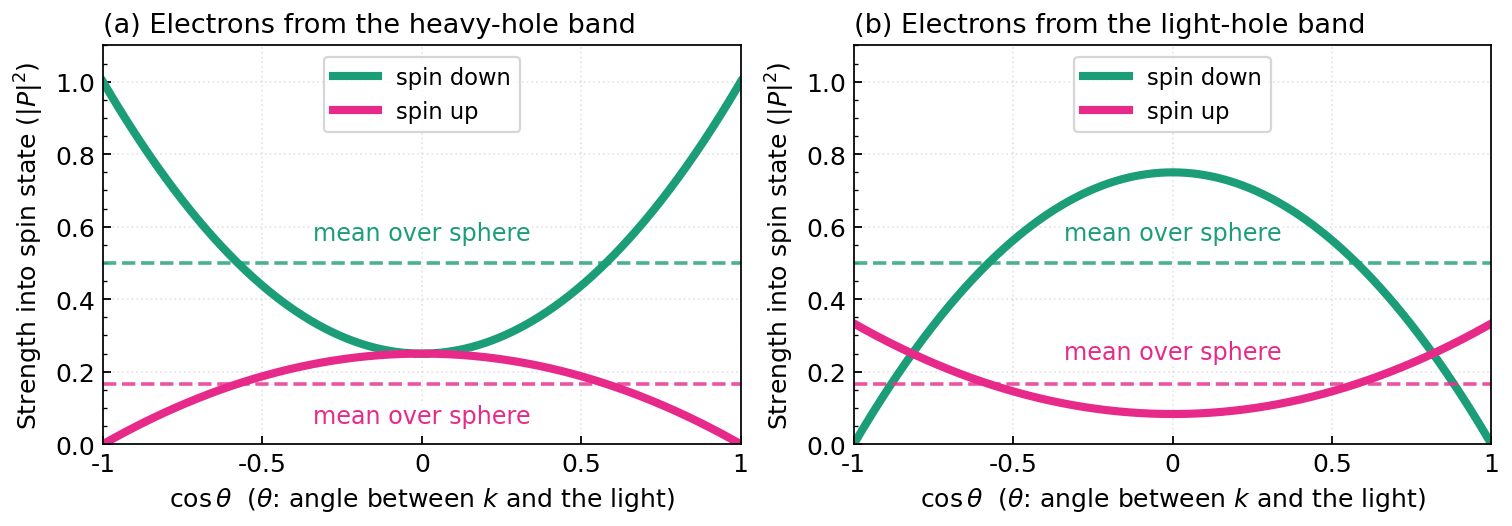

Circularly polarised light, whose photons carry angular momentum $+1$ along the beam, lifts electrons from the top of the valence band of GaAs into the conduction band. The curves are calculated from band-edge matrix elements, for spherical bands and small $k$. Each is summed over the two degenerate hole states at a given wavevector $\mathbf k$. Spin up and down refer to the beam direction, and $P$ is the momentum matrix element; strengths are in units of $|P|^2$. The polarisation at creation is $\eta=(n_\uparrow-n_\downarrow)/(n_\uparrow+n_\downarrow)$, where $n_\uparrow$ and $n_\downarrow$ are the strengths into the two spin states.

**Exercise**

1. Choose three values of $\cos\theta$. At each, add the two teal curves across the panels, then the two magenta curves. State the rule you find and explain it.
2. Find the directions in which light-hole electrons have $\eta=0$. For what fraction of all directions is their $\eta$ positive? Using panel (b) and your rule alone, predict $\eta$ for the heavy-hole electrons at the directions where the light-hole $\eta$ vanishes, then check it in panel (a).
3. Use the rule to explain the heights of the dashed lines, and find the mean polarisation from each band.

**Solution**

**1.** At the centre, teal gives $0.25+0.75=1$ and magenta about $0.25+0.08=0.33$. At either edge, one curve in each pair vanishes and the other supplies the same total. Intermediate directions agree: the sums are $1$ and $\tfrac13$ everywhere.

At fixed $\mathbf k$, the heavy and light pairs together span the four $J=\tfrac32$ states. Turning $\mathbf k$ only changes the basis in this space. The squared amplitudes into a fixed final state, summed over a complete basis, cannot depend on that choice. What one band loses, the other gains.

**2.** In panel (b) the curves cross at $\cos\theta\approx\pm0.82$, about $35^\circ$ from the beam axis. Magenta lies above teal outside these crossings. Solid angle is uniform in $\cos\theta$, so the fraction is $1-0.82=0.18$.

Both curves are at about $0.25$ at the crossing. The rule leaves $1-\tfrac14=\tfrac34$ for heavy-hole spin down and $\tfrac13-\tfrac14=\tfrac1{12}$ for spin up:

$$\eta\approx\frac{\frac1{12}-\frac34}{\frac1{12}+\frac34}=-0.8 .$$

Panel (a) shows these two heights at the same $\cos\theta$.

**3.** Averaging over all directions of $\mathbf k$ removes any preferred axis, so each band acts as an equal mixture of the four $J=\tfrac32$ states. Each band supplies two of the four states at every $\mathbf k$, and therefore half of each total: $\tfrac12$ for spin down, $\tfrac16$ for spin up. These are the dashed lines, and for either band

$$\eta=\frac{\frac16-\frac12}{\frac16+\frac12}=-\frac12 .$$

The opposite curvatures in the two panels redistribute the spin over directions, but leave both bands with the same mean polarisation.